# The fluorine emission jump when the monitor dissociates the gas

## Chamber balance

Take a well-mixed, isothermal chamber, in steady state at each exposed nitride area $A$. The Ar flow and the supply $G$ of F atoms are constant; no other fluorine carrier is fed.

At F density $n$, pumping removes $Sn$ atoms per unit time, wall recombination to F₂ removes $Wn$, and etching removes $kAn$. The coefficients are constant, and all gases share the pumping speed $S$. With $L=S+W$,

$$n=\frac{G}{L+kA}.$$

The area falls from $A_0$ to zero. With initial loading $kA_0/L$ and utilisation $U_0=kA_0n_\text{start}/G$,

$$R\equiv\frac{n_\text{end}}{n_\text{start}}=1+\frac{kA_0}{L}=\frac{1}{1-U_0}.$$

Take the etch as Si₃N₄ + 12 F → 3 SiF₄ + 2 N₂. The F₂ and SiF₄ densities are then

$$n_2=\frac{Wn}{2S},\qquad n_4=\frac{kAn}{4S}.$$

## Where the assumption enters

Model the downstream monitor as a well-mixed cell with internal densities $m$. Exhaust enters at the chamber densities and passes at a fixed volume rate, with residence time $\tau$.

Take the line ratio as $I_\mathrm{F}/I_\mathrm{Ar}=Cm_\mathrm{F}/m_\mathrm{Ar}$ with constant $C$. Since $m_\mathrm{Ar}$ is constant, the signal jump is $J=m_\mathrm{F,end}/m_\mathrm{F,start}$.

Setting $m_\mathrm{F}=n$ gives $J=R$. This is the assumption: **the monitoring plasma leaves the sampled composition unchanged.**

## Dropping it

Allow two electron-impact dissociations at constant electron density $n_e$, with constant rate coefficients: F₂ → 2 F ($K_2$) and SiF₄ → SiF₃ + F ($K_4$). The fragments leave the cell without further reaction.

For $j=2,4$, the balance $(n_j-m_j)/\tau=K_jn_em_j$ gives the dissociated fraction

$$p_j=1-\frac{m_j}{n_j}=\frac{K_jn_e\tau}{1+K_jn_e\tau}.$$

Add the released atoms:

$$m_\mathrm{F}=n+2p_2n_2+p_4n_4=\frac{n}{S}\left(S+p_2W+\frac{p_4kA}{4}\right).$$

Divide the value at $A=0$ by that at $A_0$:

$$J=\frac{R}{1+\varepsilon(R-1)},\qquad \varepsilon=\frac{p_4L}{4(S+p_2W)}.$$

With $y=\varepsilon(R-1)$,

$$\frac{J}{R}=1-y+\frac{y^2}{1+y}.$$

The first relative correction is $-y$; it dominates the remainder for $y\ll1$.

Consequences:

- F₂ dissociation by itself ($p_4=0$) leaves $J=R$, because $n_2/n$ is the same before and after clearing.
- SiF₄ is present at the start and absent at the end. Its dissociation raises the initial signal, so $J<R$.
- At large loading, $J$ tends to $1/\varepsilon$.

Reading $J$ as if it were $R$ gives the apparent utilisation and loading

$$U_\text{app}=1-\frac1J=(1-\varepsilon)U_0,\qquad J-1=(1-\varepsilon J)\frac{kA_0}{L}.$$

## Size in a model SiN clean

All parameters are assumed, and the results are the model's.

- Chamber: $S$ = 0.5 m³/s, $W$ = 0.25 m³/s, $k$ = 1.5 m/s, $A_0$ = 2 m².
- Monitor: $n_e$ = 10¹¹ cm⁻³, $\tau$ = 0.01 s, $K_2$ = 10⁻⁹ cm³/s, $K_4$ = 10⁻¹⁰ cm³/s.

These give $p_2$ = 0.500, $p_4$ = 0.0909 and $\varepsilon$ = 0.0273. The first correction lowers the jump by 10.9%, to 4.45; the remainder restores 1.1% of $R$.

| Quantity | In the chamber | Read from the signal | Relative deficit |
|---|---|---|---|
| Jump | 5 | 4.51 | 9.84% |
| Utilisation | 0.800 | 0.778 | 2.73% |
| Loading | 4 | 3.51 | 12.3% |

The relative deficit in loading is $J$ times that in utilisation. For known $\varepsilon\ne1$, the signal still determines the initial state: $U_0=(1-1/J)/(1-\varepsilon)$.

The initial loading $kA_0/L$ is varied in the plot of the density jump $R$ and the signal jump $J$, with $\varepsilon$ held at 0.0273 and the model clean marked at a loading of 4. The two jumps nearly coincide while the loading is much smaller than $1/\varepsilon$. At larger loading $R$ keeps growing, whereas $J$ levels off towards $1/\varepsilon$ = 36.7, because F released from SiF₄ in the monitor comes to dominate the initial signal.

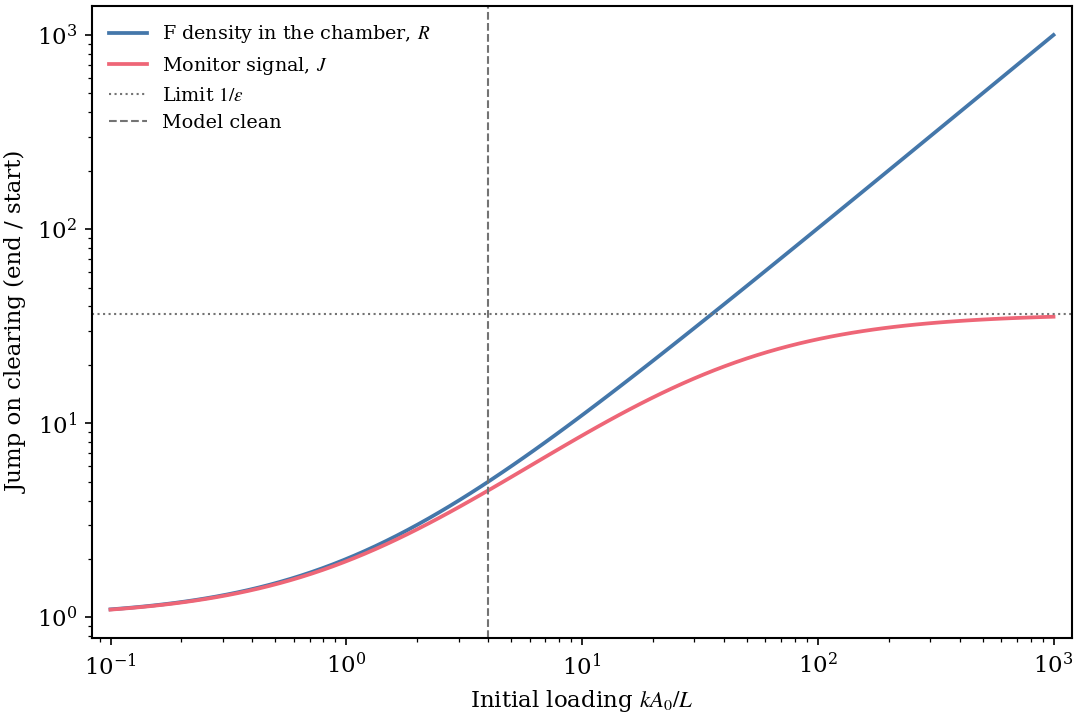

